# Orientation law for the oxidation of off-axis surfaces and tapered trench walls

**Student:** Suppose the oxidation front on an off-axis silicon carbide wafer consists of terraces and step risers. If the risers react more slowly than the terraces, shouldn't the tilted surface oxidize more slowly than the untilted one?

**Lecturer:** That depends on the tilt, as the rate of the mean surface will show. Fix the geometry first. The terraces are $(000\bar 1)$ planes, called the C-face, and the $z$ axis is their normal, pointing from the crystal into the oxide. The $x$ axis lies in the terrace plane and points down the stairs, so the risers face $+x$. The step edges run along $y$, and vectors are written as $(x,z)$.

With terrace width $w$ and riser height $h$, one period of the staircase is the vector $(w,-h)$, of length $L=\sqrt{w^2+h^2}$. The tilt $\theta$ of the mean surface and its outward unit normal $\mathbf n$ are given by

$$\cos\theta=\frac wL,\qquad \sin\theta=\frac hL,\qquad \mathbf n=(\sin\theta,\cos\theta). \tag{1}$$

This $\mathbf n$ is perpendicular to $(w,-h)$, since $w\sin\theta-h\cos\theta=0$. The tilt lies between $0$ and $\pi/2$, the end values standing for a single terrace and a single riser.

**Student:** Geometry doesn't make anything move. What are you assuming about the reaction?

**Lecturer:** There are four premises.

1. Terraces and risers stay flat, move parallel to themselves and meet in sharp corners. No facet of a third orientation forms.
2. The reaction is irreversible and of first order in the interfacial oxidant concentration $C$. Per unit area and time, a terrace consumes $k_tC$ oxidant molecules and a riser $k_sC$, with positive constants independent of $w$ and $h$. Removing unit volume of crystal takes $N$ molecules.
3. The concentration $C$ is the same on terraces and risers. Oxidant arrives by quasi-steady diffusion, with diffusivity $D$, through an oxide treated as a planar layer of thickness $X$ whose outer side is held at concentration $C^*$.
4. All silicon removed from the crystal enters an oxide of fixed density.

By premise 2, the facets recede along their own normals at

$$v_t=\frac{k_tC}{N},\qquad v_s=\frac{k_sC}{N}. \tag{2}$$

Hold $C$ constant for now; we will derive the condition for that from premise 3.

## The moving staircase

**Student:** With two different speeds, won't the faster facet eat the slower one and destroy the staircase?

**Lecturer:** Follow a corner. A terrace initially at height $z_0$ is at $z_0-v_tt$ after a time $t$, and a riser initially at $x_0$ is at $x_0-v_st$. By premise 1 the corner is their intersection, so it is displaced by

$$\mathbf u=-(v_s,\,v_t)\,t. \tag{3}$$

This displacement is the same for every corner, outer or inner. A terrace therefore gains at one end the width it loses at the other, and likewise a riser keeps its height. The staircase translates rigidly, with $w$, $h$ and $\theta$ unchanged.

The component of $\mathbf u$ along the mean surface slides that plane within itself. The recession of the plane is the remaining component, $v_nt=-\mathbf u\cdot\mathbf n$. Equations (1) and (3) then give the orientation law:

$$\boxed{v_n=v_t\cos\theta+v_s\sin\theta},\qquad 0\le\theta\le\frac{\pi}{2}. \tag{4}$$

Since (3) contains neither $w$ nor $h$, unequally spaced steps translate in the same way, and (4) holds with their mean tilt.

**Student:** I get something else. At fixed $x$ the interface drops steadily at $v_t$, and it drops by a further $h$ whenever a riser passes. Risers pass at the frequency $v_s/w$, so the mean rate is $v_t+v_sh/w=v_t+v_s\tan\theta$.

**Lecturer:** Your rate is measured along $z$. Two parallel planes of tilt $\theta$ separated by $\Delta z$ along that axis are a normal distance $\Delta z\cos\theta$ apart. Multiply your result by $\cos\theta$ and you recover (4).

**Student:** Then check it against the amount of crystal consumed. Moving both facets should count the corners twice.

**Lecturer:** Take a time $\tau$ short enough that $v_s\tau<w$ and $v_t\tau<h$. In cross section, the terrace sweeps a strip of area $wv_t\tau$ and the riser a strip of area $hv_s\tau$. At the outer corner these strips overlap in a rectangle of area $v_tv_s\tau^2$, which is indeed counted twice. At the inner corner, which stays sharp, a rectangle of the same area is removed but belongs to neither strip. The two corrections cancel, and the area removed per period is $(wv_t+hv_s)\tau$. Setting this equal to $Lv_n\tau$ and using (1) gives (4) again.

**Student:** But your weights $\cos\theta$ and $\sin\theta$ don't add up to one, so this is no average.

**Lecturer:** They are facet areas per unit area of the mean surface. Their sum is $(w+h)/L$, which exceeds one for $0<\theta<\pi/2$. The area-weighted average of the facet speeds is $(wv_t+hv_s)/(w+h)$, and $v_n$ is that average multiplied by $(w+h)/L$. Slow risers lower the average, but they also add reacting area.

## Where the reaction limit enters

**Student:** Tilting changes the oxidant consumption, which changes $C$. Then $v_t$ and $v_s$ themselves depend on the tilt.

**Lecturer:** They do when diffusion matters. Per unit mean area the interface consumes $k_nC$, where $k_n=k_t\cos\theta+k_s\sin\theta$. By premise 3 this equals the diffusive supply:

$$D\,\frac{C^*-C}{X}=k_nC\quad\Longrightarrow\quad C=\frac{C^*}{1+\varepsilon},\qquad \varepsilon=\frac{k_nX}{D}. \tag{5}$$

Inserting (5) in (2) and (4) gives

$$v_n=\frac{k_nC^*}{N(1+\varepsilon)}. \tag{6}$$

For $\varepsilon\to\infty$ this tends to $DC^*/(NX)$, and the orientation drops out. The reaction-limited regime is the opposite limit, $\varepsilon\to0$, in which $C=C^*$ and the facet speeds are independent of tilt and thickness. From here on $v_t$ and $v_s$ denote these limiting speeds. At finite $\varepsilon$, equation (6) lies below the limiting rate by the fraction $\varepsilon/(1+\varepsilon)$, which is less than $\varepsilon$.

To convert recession into oxide, let $\gamma$ be the number density of silicon atoms in the crystal divided by that in the oxide. Premise 4 gives $dX/dt=\gamma v_n$, so in the reaction limit an initially bare surface carries the thickness

$$X=\gamma\,(v_t\cos\theta+v_s\sin\theta)\,t. \tag{7}$$

## When a tilt speeds up oxidation

**Student:** So which wins for $v_s<v_t$, the lower average or the added area?

**Lecturer:** Subtract $v_t$ from (4) and use $1-\cos\theta=\sin\theta\tan(\theta/2)$:

$$v_n-v_t=\sin\theta\left(v_s-v_t\tan\frac{\theta}{2}\right). \tag{8}$$

A tilted surface is faster than the flat terrace when $v_s/v_t>\tan(\theta/2)$, and slower when the inequality is reversed. Any positive $v_s$ satisfies the condition at sufficiently small tilt, because riser area is gained at first order in $\theta$ while terrace area is lost at second order.

The addition theorem for the cosine puts (4) in the form

$$v_n=\sqrt{v_t^2+v_s^2}\,\cos(\theta-\theta_m),\qquad \tan\theta_m=\frac{v_s}{v_t}. \tag{9}$$

The rate thus peaks at $\theta_m$, where the staircase moves straight along its mean normal, and returns to $v_t$ at $2\theta_m$. For $v_s<v_t$ we have $2\theta_m<\pi/2$. Your expectation of a slower surface is correct between $2\theta_m$ and $\pi/2$.

The tilt $\theta$ runs from a single terrace to a single riser in the plot of the reaction-limited rate $v_n/v_t$ from (4), drawn for the fixed ratios $v_s/v_t=1$, $1/2$ and $1/4$. All three curves start by rising above the rate of the flat terrace, but slower risers make the gain smaller and confine it to a narrower range of tilts. For the ratio $1/2$, the rate peaks at $\theta_m=$ 26.6° and drops below $v_t$ beyond $2\theta_m=$ 53.1°.

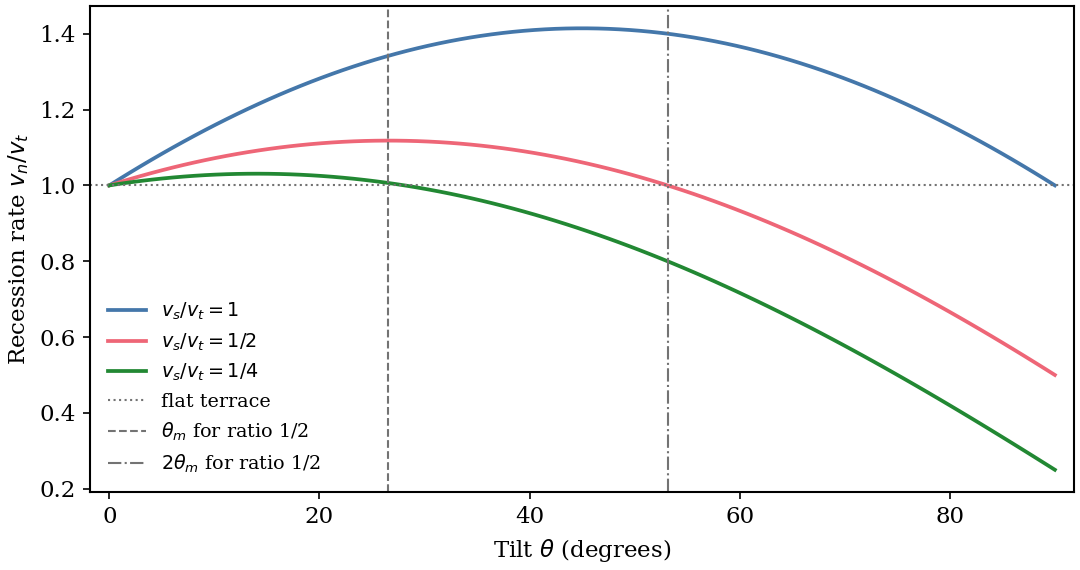

## Tapered trench walls

**Student:** For a negative tilt, (4) has the risers subtracting from the rate. That would mean they put crystal back.

**Lecturer:** A negative tilt lies outside the range of (4), because its risers face $-x$. Repeat the derivation with $x$ reversed, and add the premise that risers facing either way have the same $v_s$. The result is

$$v_n=v_t\cos\theta+v_s\,|\sin\theta|,\qquad |\theta|\le\frac{\pi}{2}. \tag{10}$$

Beyond $\pi/2$ the terraces face $-z$. They then belong to the opposite face, the Si-face, and need a rate constant of their own.

Now let the wafer normal be tilted by $\delta>0$ from $z$ toward $+x$, and cut a trench along $y$. Both walls make the angle $\beta$ with the wafer plane, with $\beta=\pi/2$ meaning walls perpendicular to it. Take each wall to be a staircase obeying the same premises with the same $C^*$, and consider its planar part, away from the rim and the floor.

The wall normals are rotated by $\pm\beta$ from the wafer normal, so their tilts are $\delta+\beta$ and $\delta-\beta$. For $\delta\le\beta\le\pi/2-\delta$, equation (10) gives

$$v_\pm=v_t\cos(\beta\pm\delta)+v_s\sin(\beta\pm\delta), \tag{11}$$

where the upper sign belongs to the wall facing $+x$.

**Student:** Then a geometrically symmetric trench grows different oxides on its two walls?

**Lecturer:** Within the range of (11), yes, except at one taper at most. Expanding the sines and cosines yields

$$v_+-v_-=2\sin\delta\,(v_s\cos\beta-v_t\sin\beta). \tag{12}$$

The difference is proportional to $\sin(\theta_m-\beta)$. It vanishes at $\beta=\theta_m$, provided $\delta\le\theta_m\le\pi/2-\delta$. For tapers $\beta>\theta_m$ within the range of (11) it is negative, so the wall facing down the wafer's staircase grows the thinner oxide.

## Numerical illustration

**Student:** How large are these effects on a C-face cut 4° off axis?

**Lecturer:** Take a model crystal with the assumed values $v_t=$ 0.02 nm/s, $v_s=$ 0.01 nm/s, $h=$ 1 nm and $\gamma=$ 2. Oxidize it for 500 s, with a trench of taper $\beta=$ 80°.

On the wafer surface, (1) gives the terrace width $w=h/\tan\delta=$ 14.3 nm. The ratio $v_s/v_t=$ 0.50 exceeds the threshold $\tan(\delta/2)=$ 0.0349, so (8) predicts a gain. By (4), the smaller terrace area takes away 0.244% of $v_t$ and the risers add 3.49%, leaving $v_n=$ 0.02065 nm/s. By (9), the rate would peak at a tilt of 26.6° and fall back to $v_t$ at 53.1°. Equations (7) and (11) give the thicknesses:

| Surface | Magnitude of tilt | $v_n/v_t$ | $X$ (nm) |
|---|---|---|---|
| On-axis reference | 0° | 1 | 20.00 |
| Off-axis wafer surface | 4° | 1.032 | 20.65 |
| Wall facing $-x$ | 76° | 0.727 | 14.54 |
| Wall facing $+x$ | 84° | 0.602 | 12.04 |

**Student:** Could diffusion wipe out so small a gain on the wafer surface?

**Lecturer:** Assume the length $D/k_t=$ 5000 nm. Since $k_n/k_t=v_n/v_t$, the largest $\varepsilon$ in the table belongs to the wafer surface at the end of the run, where it is 0.0043. By (6), diffusion lowers every rate, and hence every thickness, by less than 0.43%, which is smaller than the gain. In the reaction limit, the model's off-axis C-face oxidizes 3.24% faster than its on-axis C-face although its risers are slower than its terraces, and the oxides on the two trench walls differ by 2.51 nm.